MATSUBARA DYNAMICS OF A FERMI-RESONANCE MODEL WITH THREE MODES: SOLUTION KEY

PROBLEM

A hydrogen centre in a model gate oxide has a stretch coordinate s and a bend coordinate b, both with mass m = 1.008 amu, and the potential

V(s,b) = ½mΩₛ²s² + ½mΩ²b² + g s b².

The assumed quanta are ħΩ = 80 meV for the bend and ħΩₛ = 160 meV for the stretch, so Ω = ½Ωₛ. The assumed coupling is g = 2 eV/Å³. The temperature is T = 300 K, and β = 1/(k_B T). All numerical results belong to this model.

(a) Construct Matsubara dynamics with M = 3 modes and show that its phase θ is conserved.
(b) Produce the ring-polymer springs, and identify what must be dropped to reach RPMD (ring-polymer molecular dynamics).
(c) Find the CMD (centroid molecular dynamics) force in closed form.
(d) For the uncoupled bend, compare the autocorrelation of b² in the three dynamics with the quantum Kubo result.

CONVENTIONS

M is odd, |n| ≤ (M−1)/2, and ω_n = 2πn/(βħ), so ω₋ₙ = −ω_n. For N beads, Q_n = N^(−1/2) Σ_l T_ln q_l with T real and orthogonal, and P_n is formed in the same way from p_l. Q₀ is then the centroid. The general statement to be examined is

C_M(t) = (1/Z_M) ∫dQ dP A e^{−β(H_M − iθ)} e^{Lt} B,
H_M = ½ Σ P_n²/m + U_M(Q), θ = Σ ω_n Q₋ₙ P_n,

where Z_M is the integral of the weight, sums run over both coordinates, and U_M is the average of V along the closed path built from the M kept modes. At g = 0, the case evaluated in (d), Z_M is finite. For g ≠ 0, V falls without limit as |b| grows at fixed s < −mΩ²/(2g), so Z_M diverges and C_M(t) is a formal expression.

SOLUTION (a): CLASSICAL DYNAMICS AND CONSERVED PHASE

In the Wigner representation, the potential part of the quantum Liouvillian is a series in odd powers of Σ_l ∂/∂q_l ∂/∂p_l, the first derivative acting on the potential. In mode variables this sum becomes (1/N) Σ_n ∂/∂Q_n ∂/∂P_n, while the summed bead potential is N times the path average. The first-order term therefore carries N·N⁻¹ = 1. The third-order term carries ħ²N·N⁻³ = ħ²/N², and for the cubic V the series ends there. If derivatives are restricted to a fixed number M of modes and N → ∞, what remains is

L = Σ [ (P_n/m) ∂/∂Q_n − (∂U_M/∂Q_n) ∂/∂P_n ].

The restriction to M modes is the approximation; ħ remains in the weight through ω_n.

For M = 3, write ω = ω₁ and label n = 1, −1 by + and −. The bend path is

b(τ) = B₀ + √2 [B₊ sin ωτ + B₋ cos ωτ],

and s(τ) has the same form with S₀, S₊, S₋. Averaging over one period gives

U₃ = ½mΩₛ²(S₀² + S₊² + S₋²) + ½mΩ²(B₀² + B₊² + B₋²)
   + g[ S₀(B₀² + B₊² + B₋²) + 2B₀(S₊B₊ + S₋B₋) ].

The product of three first harmonics has zero average, so U₃ is quadratic in the non-centroid modes at fixed centroids.

Let P belong to B and R to S. Then

θ = ω(P₊B₋ − P₋B₊) + ω(R₊S₋ − R₋S₊).

The kinetic terms cancel in dθ/dt. The potential terms give

d/dt of the bend part = 2gωB₀(B₊S₋ − B₋S₊),
d/dt of the stretch part = −2gωB₀(B₊S₋ − B₋S₊).

Hence dθ/dt = 0. Resonant coupling exchanges phase between bend and stretch, and the sum is conserved. This is Noether's theorem for the shift τ → τ + δ, which rotates (B₊,B₋) and (S₊,S₋) by the same angle and leaves U₃ unchanged. Since H₃ is conserved too, the complex weight is stationary.

SOLUTION (b): SPRINGS AND RPMD

Complete the square in each momentum by setting P_n = P̄_n + imω_nQ₋ₙ. For the bend,

P₊ = P̄₊ + imωB₋,  P₋ = P̄₋ − imωB₊,

and likewise for R. The exponent becomes real for real barred momenta:

H₃ − iθ = ½ Σ P̄_n²/m + U₃ + ½mω²(B₊² + B₋² + S₊² + S₋²) ≡ H_RP.

The sum over P̄_n includes R̄_n. The last term contains the springs. Moving the contours to real P̄_n is allowed if the integrand, including e^{Lt}B, is analytic in the strip crossed and vanishes at its ends. In part (d) the integrand is a polynomial times a Gaussian, so this premise holds.

The same substitution in the equations of motion gives

dB₊/dt = P̄₊/m + iωB₋
dB₋/dt = P̄₋/m − iωB₊
dP̄₊/dt = −∂U₃/∂B₊ − mω²B₊ − iωP̄₋
dP̄₋/dt = −∂U₃/∂B₋ − mω²B₋ + iωP̄₊

and the same form for the stretch. Thus L = L_RP + iL_I, where L_RP is the classical Liouvillian of H_RP and, for general M,

L_I = Σ ω_n [ Q₋ₙ ∂/∂Q_n − P̄₋ₙ ∂/∂P̄_n ].

L_I rotates positions and momenta in opposite senses. Both rotations leave H_RP unchanged, so L_RP and L_I each preserve the weight. Dropping iL_I changes the dynamics but keeps the stationary weight and, where Z_M is finite, the t = 0 averages.

What remains is RPMD in the kept modes: an N-bead ring polymer has free normal frequencies 2(N/βħ) sin(π|n|/N), which tend to |ω_n| as N → ∞ at fixed n.

For g = 0 the effect is explicit. With iL_I, the non-centroid bend modes oscillate at Ω. Without it, they oscillate at

ν = √(Ω² + ω²).

Here ħω = 162 meV and ħν = 181 meV. The imaginary Liouvillian cancels the spring contribution to the frequency.

SOLUTION (c): CMD

The centroid has ω₀ = 0 and acquires no spring. CMD replaces its instantaneous force by the average over non-centroid modes at fixed S₀ and B₀. After the momentum integrals, the pairs (S₊,B₊) and (S₋,B₋) have the same Gaussian weight exp(−½β zᵀAz), with

A = [ m(Ωₛ² + ω²)      2gB₀              ]
    [ 2gB₀             m(Ω² + ω²) + 2gS₀ ].

For positive definite A, each pair contributes a factor (det A)^(−1/2). The two pairs together give the potential of mean force

W(S₀,B₀) = V(S₀,B₀) + (1/β) ln[ det A(S₀,B₀) / det A(0,0) ].

The CMD forces are therefore

−∂W/∂S₀ = −mΩₛ²S₀ − gB₀² − 2(Ωₛ² + ω²)mg/(β det A),
−∂W/∂B₀ = −mΩ²B₀ − 2gS₀B₀ + 8g²B₀/(β det A).

Check: the last term of the first line equals −g⟨B₊² + B₋²⟩, the average of the force terms dropped from explicit motion.

At S₀ = 0 and B₀ = 0.1 Å, A is positive definite. The forces in eV/Å are:

Stretch: bare −0.0200; fluctuation term −0.0131.
Bend: bare −0.154; fluctuation term 8.36 × 10⁻⁴.

SOLUTION (d): THE RESONANT DRIVE

The coupling exerts the force −gb² on the stretch. Its component at Ωₛ is resonant. Evaluate the autocorrelation of δ(b²) = b² − ⟨b²⟩ for the bend at g = 0. In mode variables, b² becomes the path average Σ B_n².

Matsubara dynamics. Define σ_n = 1/[βm(Ω² + ω_n²)]. The complex Gaussian weight gives

⟨B_n²⟩ = σ_n,  ⟨B_nP₋ₙ⟩ = −imω_nσ_n.

Since B_n(t) = B_n cos Ωt + P_n sin Ωt/(mΩ), for n ≠ 0

⟨B_nB_n(t)⟩ = σ_n cos Ωt,
⟨B_nB₋ₙ(t)⟩ = −i(ω_n/Ω)σ_n sin Ωt.

For n = 0 the correlation is σ₀ cos Ωt. Wick's theorem gives twice the sum of the squared pair correlations:

C_M(t) = 2 Σ_n σ_n² [cos²Ωt − (ω_n²/Ω²) sin²Ωt] = a₀ + a₂ cos 2Ωt,
a₀ = Σ_n σ_n²(1 − ω_n²/Ω²),  a₂ = Σ_n σ_n²(1 + ω_n²/Ω²).

For M = 3, with r = ω/Ω = 2.03,

a₀/σ₀² = 1 + 2(1 − r²)/(1 + r²)²,  a₂/σ₀² = 1 + 2/(1 + r²).

RPMD. Without iL_I, each mode has its own spring-shifted frequency:

C_RPMD(t) = σ₀²(1 + cos 2Ωt) + 2σ₁²(1 + cos 2νt).

CMD. Averaging b² over the non-centroid modes gives B₀² + 2σ₁. The constant drops out of the fluctuation:

C_CMD(t) = σ₀²(1 + cos 2Ωt).

Quantum result. The Kubo correlation is

C(t) = (1/β) ∫₀^β dλ ⟨e^{λH} δ(b²) e^{−λH} δ(b²)(t)⟩.

The oscillator matrix elements of b² are ½(ħ/mΩ)(2v + 1) on the diagonal and ½(ħ/mΩ)√[(v+1)(v+2)] between v and v + 2. Summing over levels, with x = βħΩ = 3.09,

a₀/σ₀² = (x/2)²/sinh²(x/2),  a₂/σ₀² = (x/2) coth(x/2).

The Matsubara sums reach these values as M → ∞. For a₂ this follows from

Σ_n 1/(Ω² + ω_n²) = ½(βħ/Ω) coth(βħΩ/2).

For a₀, multiply this identity by Ω and apply −d/dΩ.

Coefficients in units of σ₀², with σ₀ = 0.0168 Å² and σ₁ = 0.00327 Å²:

Method: constant; cos 2Ωt; cos 2νt
Matsubara, M = 3: 0.762; 1.39; 0
RPMD, M = 3: 1.08; 1; 0.0762
CMD, M = 3: 1; 1; 0
Matsubara, M = 7: 0.611; 1.56; 0
Quantum Kubo: 0.476; 1.69; 0

COMPARISON WITH THE GENERAL STATEMENT

1. Matsubara dynamics places the oscillating part at Ωₛ for every M, and its coefficients converge to the quantum ones.

2. RPMD and Matsubara dynamics with M = 3 agree at t = 0, where both give 2σ₀² + 4σ₁². At later times RPMD moves part of the signal to 2ħν = 362 meV, away from the stretch quantum of 160 meV. Its resonant coefficient is 0.719 of the M = 3 Matsubara value.

3. CMD has the same resonant coefficient as RPMD and no line at 2ν. Its t = 0 value is 2σ₀², lower by the averaged-out contribution 4σ₁².

The RPMD and CMD correlations never become negative, whereas the Matsubara and quantum ones do so in every period of cos 2Ωt. Plotted is the autocorrelation of δ(b²) for the uncoupled bend, in units of σ₀², against time at T = 300 K and ħΩ = 80 meV. At the minima, going from M = 3 to M = 7 brings the Matsubara curve closer to the quantum one.

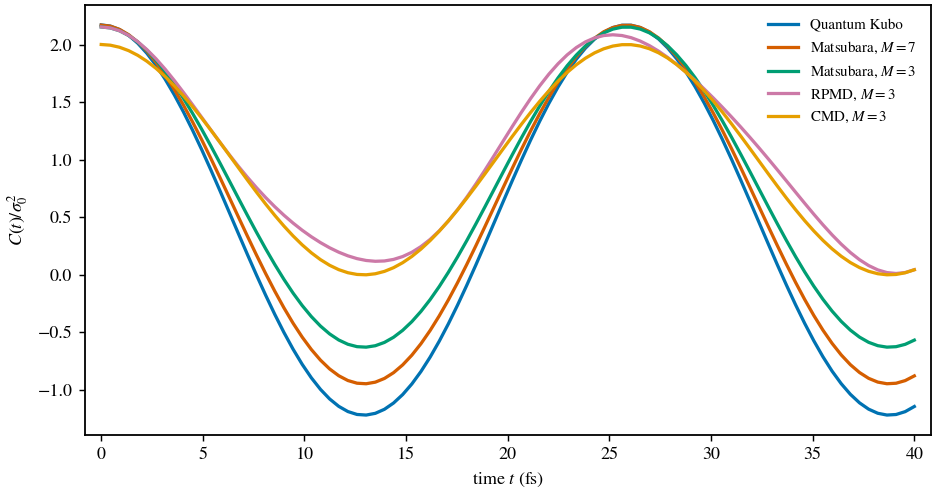

The three-mode model thus contains the whole chain: a conserved phase θ, springs from the imaginary momentum shift, RPMD on dropping iL_I, and CMD on averaging over the non-centroid modes.